\section*{Bravais type and lattice parameters from a primitive cell}

\subsection*{Problem}

Diffraction on a model layered semiconductor yields a primitive basis $\mathbf t_1,\mathbf t_2,\mathbf t_3$ of its lattice. The values are made for the exercise:
\begin{equation}
\begin{aligned}
t_1&=3.303\ \text{\AA}, & t_2&=5.502\ \text{\AA}, & t_3&=4.401\ \text{\AA},\\
\alpha&=90.02^\circ, & \beta&=89.99^\circ, & \gamma&=72.57^\circ,
\end{aligned}
\end{equation}
with $\alpha=\angle(\mathbf t_2,\mathbf t_3)$, $\beta=\angle(\mathbf t_1,\mathbf t_3)$, $\gamma=\angle(\mathbf t_1,\mathbf t_2)$. The errors are independent, with standard deviations $\sigma_t=0.002$~\AA{} for lengths and $\sigma_\theta=0.03^\circ$ for angles. Propagate them to first order, with angles in radians, and accept a symmetry condition met within two standard deviations.

(a) Derive the centrings allowed for rectangular nets and for monoclinic, orthorhombic, tetragonal and cubic lattices.

(b) Find the holohedry and Bravais type of the crystal.

(c) Infer its conventional lattice parameters and their errors.

\subsection*{Solution}

\paragraph{(a) Allowed centrings.}
The holohedry is the group of orthogonal maps preserving a lattice $L$; it contains the inversion. Let $W$ be a twofold rotation in it. For $\mathbf t\in L$,
\begin{equation}\label{eq:split}
2\mathbf t=(\mathbf t+W\mathbf t)+(\mathbf t-W\mathbf t).
\end{equation}
The first bracket is a lattice vector on the axis, the second one in the perpendicular plane. In a basis of the axis-plus-plane sublattice $L_0$, all coordinates are therefore multiples of $\frac12$. For a net, take a mirror as $W$, with the mirror line and its normal as axis and plane.

\emph{Rectangular and monoclinic.} If the axial coordinate of $\mathbf t$ is an integer, its planar part belongs to $L$, so $\mathbf t\in L_0$; the same holds with the parts exchanged. Two vectors outside $L_0$ thus differ by a vector of $L_0$: there is at most one centring, with both an axial and a planar part. With $\mathbf b$ on the axis and a suitable planar basis it is $\frac12(\mathbf a+\mathbf b)$. This gives the nets $p$, $c$ and the monoclinic types $P$, $C$.

\emph{Orthorhombic.} Let $\mathbf a,\mathbf b,\mathbf c$ be the shortest lattice vectors on the three twofold axes. Equation~\eqref{eq:split}, applied to each axis, makes every coordinate a multiple of $\frac12$. Modulo integers the centrings form a group, and none has a single half, since the axis vectors are shortest. Hence the body centre cannot coexist with a face centre, while two face centres generate the third. There remain $P$, $C$ (or $A$, $B$ by relabelling), $I$ and $F$.

\emph{Tetragonal.} Let $W$ be the square of the fourfold rotation, and choose a primitive square cell in the plane. The single possible centring must be invariant under the fourfold rotation, so it is $(\frac12,\frac12,\frac12)$. The types are $P$ and $I$.

\emph{Cubic.} The orthorhombic list applies to the cube axes. The threefold rotation permutes the faces and excludes $C$, leaving $P$, $I$, $F$. For $F$, put $\mathbf a'=\frac12(\mathbf a-\mathbf b)$ and $\mathbf b'=\frac12(\mathbf a+\mathbf b)$. These are perpendicular, of length $a/\sqrt2$, and the remaining centring is $\frac12(\mathbf a+\mathbf c)=\frac12(\mathbf a'+\mathbf b'+\mathbf c)$. Face-centred cubic is thus body-centred tetragonal with $c/a'=\sqrt2$.

\paragraph{(b) Type of the crystal.}
The twofold rotation about $\mathbf t_i$ acts as
\begin{equation}
W_i\mathbf t_j=m_{ij}\mathbf t_i-\mathbf t_j,\qquad m_{ij}=\frac{2\,\mathbf t_i\cdot\mathbf t_j}{t_i^2},
\end{equation}
so it preserves the lattice if and only if $m_{ij}$ is an integer for every $j$. The angles $\alpha$ and $\beta$ differ from right angles by 0.7 and 0.3 standard deviations, so we accept $m_{13}=m_{31}=m_{32}=0$. The data give $m_{12}=0.998$. The condition $m_{12}=1$ means $g=0$, where
\begin{equation}
g=2t_2\cos\gamma-t_1 .
\end{equation}
The data $\mathbf x=(t_1,t_2,\gamma)^T$ have covariance $\Sigma=\mathrm{diag}(\sigma_t^2,\sigma_t^2,\sigma_\theta^2)$, and $g$ has gradient $\mathbf u=(-1,\,2\cos\gamma,\,-2t_2\sin\gamma)^T$. Therefore
\begin{equation}
\sigma_g^2=\mathbf u^T\Sigma\mathbf u=\sigma_t^2(1+4\cos^2\gamma)+4t_2^2\sigma_\theta^2\sin^2\gamma .
\end{equation}
We find $g=(-0.0069\pm0.0060)$~\AA{} and accept the condition. Then $W_1$, $W_3$ and the inversion generate $mmm$. For $\mathbf t=\mathbf t_2$ and $W=W_1$, Eq.~\eqref{eq:split} reads $2\mathbf t_2=\mathbf a+\mathbf b$, with the orthogonal axes
\begin{equation}
\mathbf a=\mathbf t_1,\qquad \mathbf b=2\mathbf t_2-\mathbf t_1,\qquad \mathbf c=\mathbf t_3 .
\end{equation}
This cell has twice the primitive volume and the centring $(\frac12,\frac12,0)$.

Lattice vectors outside the $ac$ plane have length at least $\min(t_2,b)=t_2$. Since $t_1<t_3<t_2<2t_1$, the two shortest pairs are $\pm\mathbf a$ and $\pm\mathbf c$, of unequal lengths. Every symmetry therefore preserves both axes, and hence the third, which allows eight operations. The holohedry is $mmm$ and the lattice is \textbf{$C$-centred orthorhombic}.

\paragraph{(c) Parameters and errors.}
Three data determine the two parameters $a=t_1$ and $b=2t_2\sin\gamma$. Minimising $\delta\mathbf x^T\Sigma^{-1}\delta\mathbf x$ under the linearised constraint $g+\mathbf u^T\delta\mathbf x=0$, with a Lagrange multiplier, gives the correction
\begin{equation}
\delta\mathbf x=-\frac{g}{\sigma_g^2}\,\Sigma\mathbf u .
\end{equation}
Data errors pass into $\mathbf x+\delta\mathbf x$ through the matrix $Q=1-\Sigma\mathbf u\mathbf u^T/\sigma_g^2$, so the corrected data have covariance
\begin{equation}\label{eq:cov}
Q\Sigma Q^T=\Sigma-\frac{\Sigma\mathbf u\mathbf u^T\Sigma}{\sigma_g^2}.
\end{equation}
The gradient of $b$ is $\mathbf v=(0,\,2\sin\gamma,\,2t_2\cos\gamma)^T$. With $K=\mathbf v^T\Sigma\mathbf u=2(\sigma_t^2-t_2^2\sigma_\theta^2)\sin2\gamma$, the estimates are
\begin{equation}
a=t_1+\frac{\sigma_t^2g}{\sigma_g^2},\qquad b=2t_2\sin\gamma-\frac{Kg}{\sigma_g^2},
\end{equation}
and Eq.~\eqref{eq:cov} gives
\begin{equation}
\begin{aligned}
\sigma_a^2&=\sigma_t^2-\frac{\sigma_t^4}{\sigma_g^2},\qquad \mathrm{cov}(a,b)=\frac{\sigma_t^2K}{\sigma_g^2},\\
\sigma_b^2&=4\sigma_t^2\sin^2\gamma+4t_2^2\sigma_\theta^2\cos^2\gamma-\frac{K^2}{\sigma_g^2}.
\end{aligned}
\end{equation}
No constraint involves $t_3$, so $c=t_3$ and $\sigma_c=\sigma_t$. The result is
\begin{equation}
\begin{aligned}
a&=(3.3022\pm0.0019)\ \text{\AA},\\
b&=(10.4978\pm0.0041)\ \text{\AA},\\
c&=(4.401\pm0.002)\ \text{\AA},
\end{aligned}
\end{equation}
with correlation coefficient $\mathrm{cov}(a,b)/(\sigma_a\sigma_b)=-0.07$. For the axial ratio $r=b/a$,
\begin{equation}
\frac{\sigma_r^2}{r^2}=\frac{\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2}-\frac{2\,\mathrm{cov}(a,b)}{ab},
\end{equation}
so $r=3.1790\pm0.0023$. The angle alone gives $r=\tan\gamma=3.1852$ with the larger error $\sigma_\theta/\cos^2\gamma=0.0058$.

Compared with the angle alone or the lengths alone, which give $r=\sqrt{4t_2^2/t_1^2-1}$, the fit to all three data has the smaller error, as the plot of $\sigma_r$ against $\sigma_\theta$ at fixed $\sigma_t=0.002$~\AA{} shows. The fit follows the error from the angle for small $\sigma_\theta$ and levels off for large $\sigma_\theta$ at that from the lengths, 0.0025. At the given $\sigma_\theta=0.03^\circ$ it is already close to this level, so the lengths supply most of the precision.

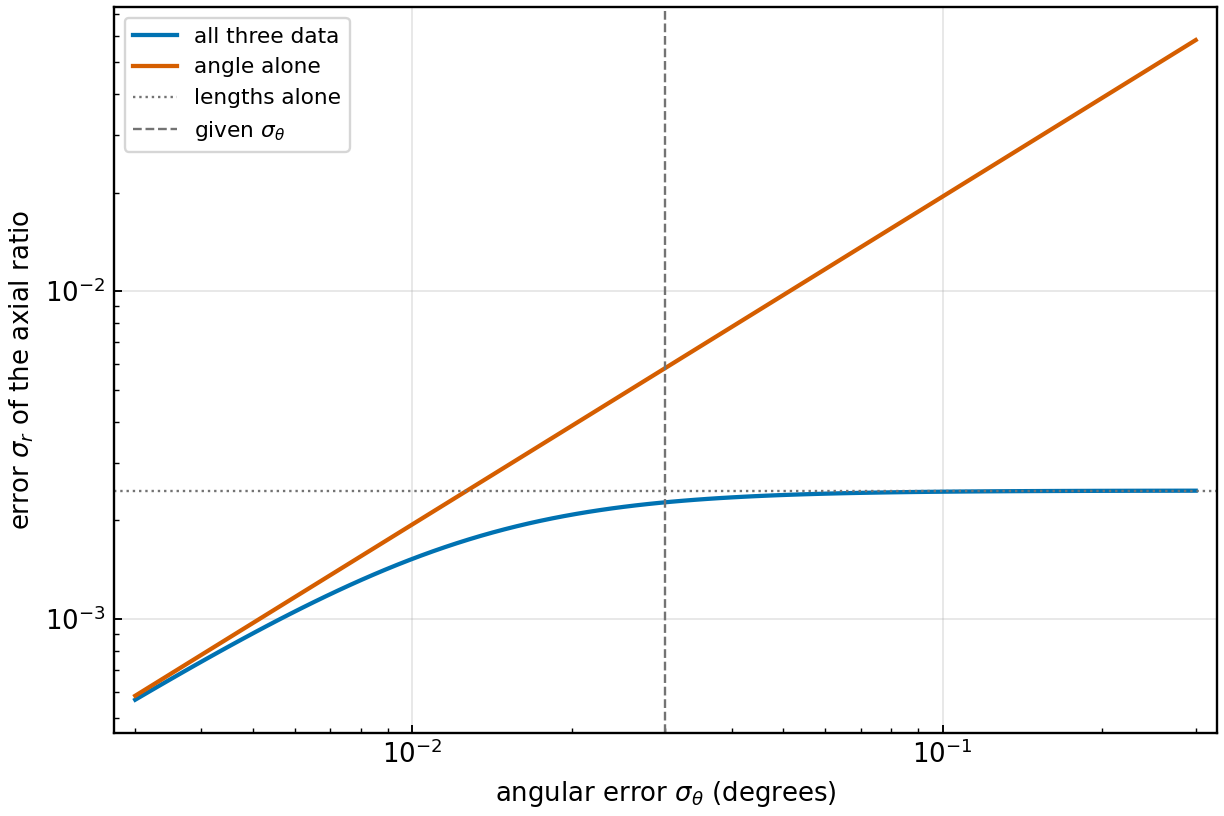

